Dear colleague,

The vanishing tunnelling splitting of your mixed-valence dimer rests on one assumption that I shall drop here: that the electronic coupling is odd in the twisting coordinate $y$.

**Where it enters.** Let the Pauli matrices act on two diabats, with the electron on site 1 ($\sigma_z=1$) or site 2, and let $R_x$ and $R_y$ reverse the nuclear coordinates $x$ and $y$. Take confining potentials $V_{11}(x,y)=V_{22}(-x,y)$, even in $y$, and a kinetic energy $T$ invariant under both reflections:

$$H_0=T+\tfrac12(V_{11}+V_{22})+\tfrac12(V_{11}-V_{22})\,\sigma_z+cy\,\sigma_x .$$

The operator $B=\sigma_xR_x$ commutes with $H_0$ because it reverses both $\sigma_z$ and $V_{11}-V_{22}$. The operator $A=\sigma_zR_y$ reverses $\sigma_x$ and commutes with $H_0$ because the coupling $cy$ changes sign too. This step uses the assumption.

Since $A^2=B^2=1$ and $AB=-BA$, each eigenstate $\psi=(\chi_1,\chi_2)$ with $A=1$ has an orthogonal partner $B\psi$, with $A=-1$ and the same energy. Moreover, $A=1$ makes $\chi_1$ even and $\chi_2$ odd in $y$. As $A$ is conserved, a $y$-even packet started on diabat 1 transfers density to diabat 2 with a node on $y=0$.

**The first correction.** Add a constant coupling, $H(\Delta)=H_0+\Delta\sigma_x$, which preserves $B$ and breaks $A$. Consider a doublet separated from other levels by a gap $G\gg|\Delta|$, with $\psi$ normalised. Because $\sigma_x$ anticommutes with $A$, its diagonal elements in the basis $\psi,B\psi$ vanish. Its off-diagonal element is

$$F=\langle\psi|\sigma_xB|\psi\rangle=\langle\psi|R_x|\psi\rangle .$$

The combinations $(\psi\pm B\psi)/\sqrt2$, with $B=\pm1$, therefore shift by $\pm\Delta F$. Since $AH(\Delta)A=H(-\Delta)$ and $A$ exchanges the eigenvalues of $B$, their energies obey $E_+(\Delta)=E_-(-\Delta)$. The splitting is thus odd in $\Delta$:

$$\delta=E_+-E_-=2\Delta F+O(\Delta^3).$$

To leading order in $\Delta/G$, and up to a phase, $\psi$ evolves into $\cos(\delta t/2\hbar)\,\psi-i\sin(\delta t/2\hbar)\,B\psi$. The second component of $B\psi$ is $\chi_1(-x,y)$, so the density on diabat 2 fills the node:

$$\rho_2(x,0,t)=\sin^2(\delta t/2\hbar)\,|\chi_1(-x,0)|^2 .$$

**Its size.** Take a model dimer with dimensionless coordinates and momenta, $[x,p_x]=[y,p_y]=i$:

$$H_0=\tfrac12\hbar\omega\,(p_x^2+p_y^2+x^2+y^2)+\hbar\omega x_0x\,\sigma_z+cy\,\sigma_x .$$

I assume $\hbar\omega=50$ meV, a reorganisation energy $2\hbar\omega x_0^2=200$ meV and $c=20$ meV. I also assume a static twist that moves both diabatic minima to $y_s=0.1$. Measuring $y$ from there gives $\Delta=cy_s=2.0$ meV.

For $c\to0$, the ground-state $F$ is the overlap of two Gaussians centred at $\pm x_0$, namely $e^{-x_0^2}=0.135$. At the assumed $c$, diagonalising $H_0$ with 12 oscillator states in $x$ and 5 in $y$ gives $F=0.150$ and $G=44.6$ meV, over ten times $\Delta$. The state $\psi$ has 99.3% of its weight on site 1.

The first-order splitting is then $\delta=0.599$ meV. Diagonalising $H(\Delta)$ in the same basis changes this by 0.010%. The localised state passes to its mirror image, and the node fills, in a time $\pi\hbar/\delta=3.45$ ps.

Compared with the untwisted dimer, whose node stays empty, a twisted one fills and empties it periodically, as the plot of $\rho_2(x,0,t)/|\chi_1(-x,0)|^2=\sin^2(\delta t/2\hbar)$ shows to leading order in $\Delta/G$, at fixed $c=20$ meV and $F=0.150$. Halving the twist from $y_s=0.1$ to 0.05 delays the first maximum from 3.45 to 6.91 ps but leaves its height unchanged.

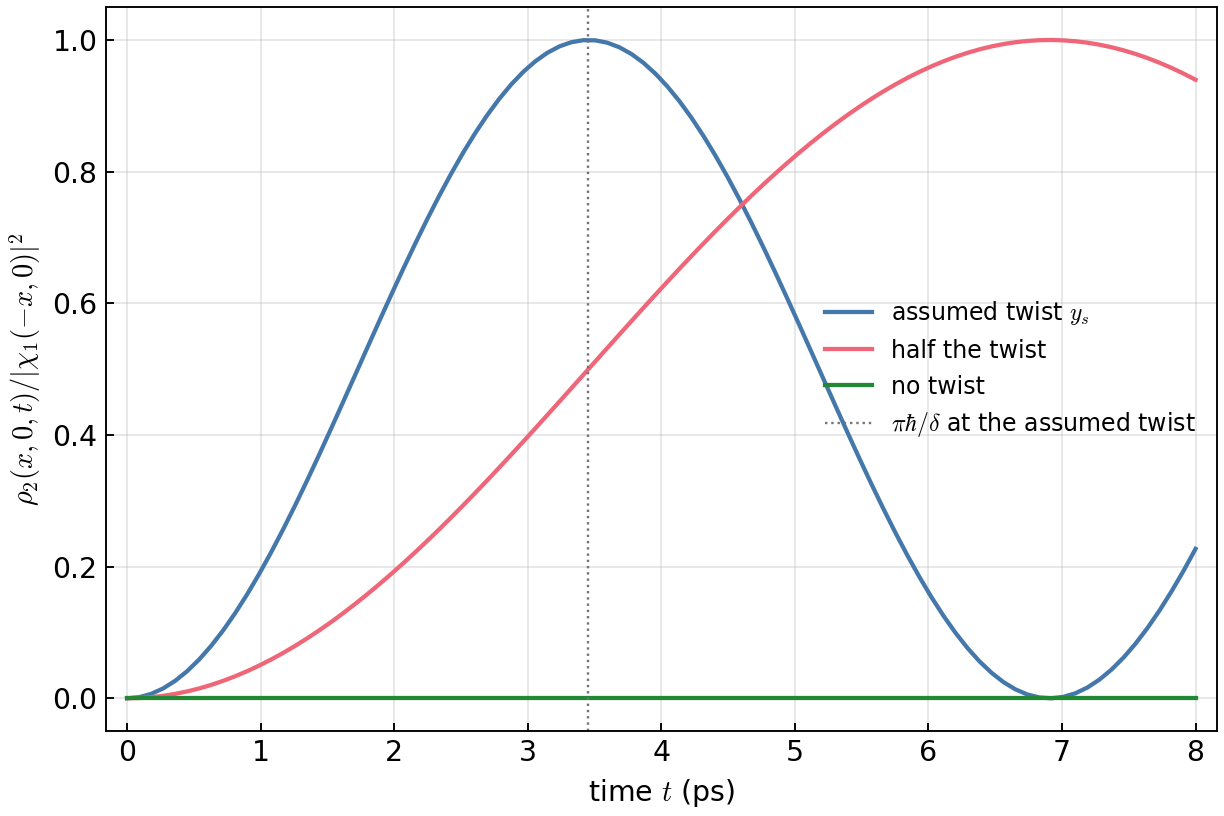

Conversely, since $\delta=2cFy_s$ at first order, if you find the ground doublet split by less than 0.01 meV, this model bounds the static twist to $|y_s|<0.0017$.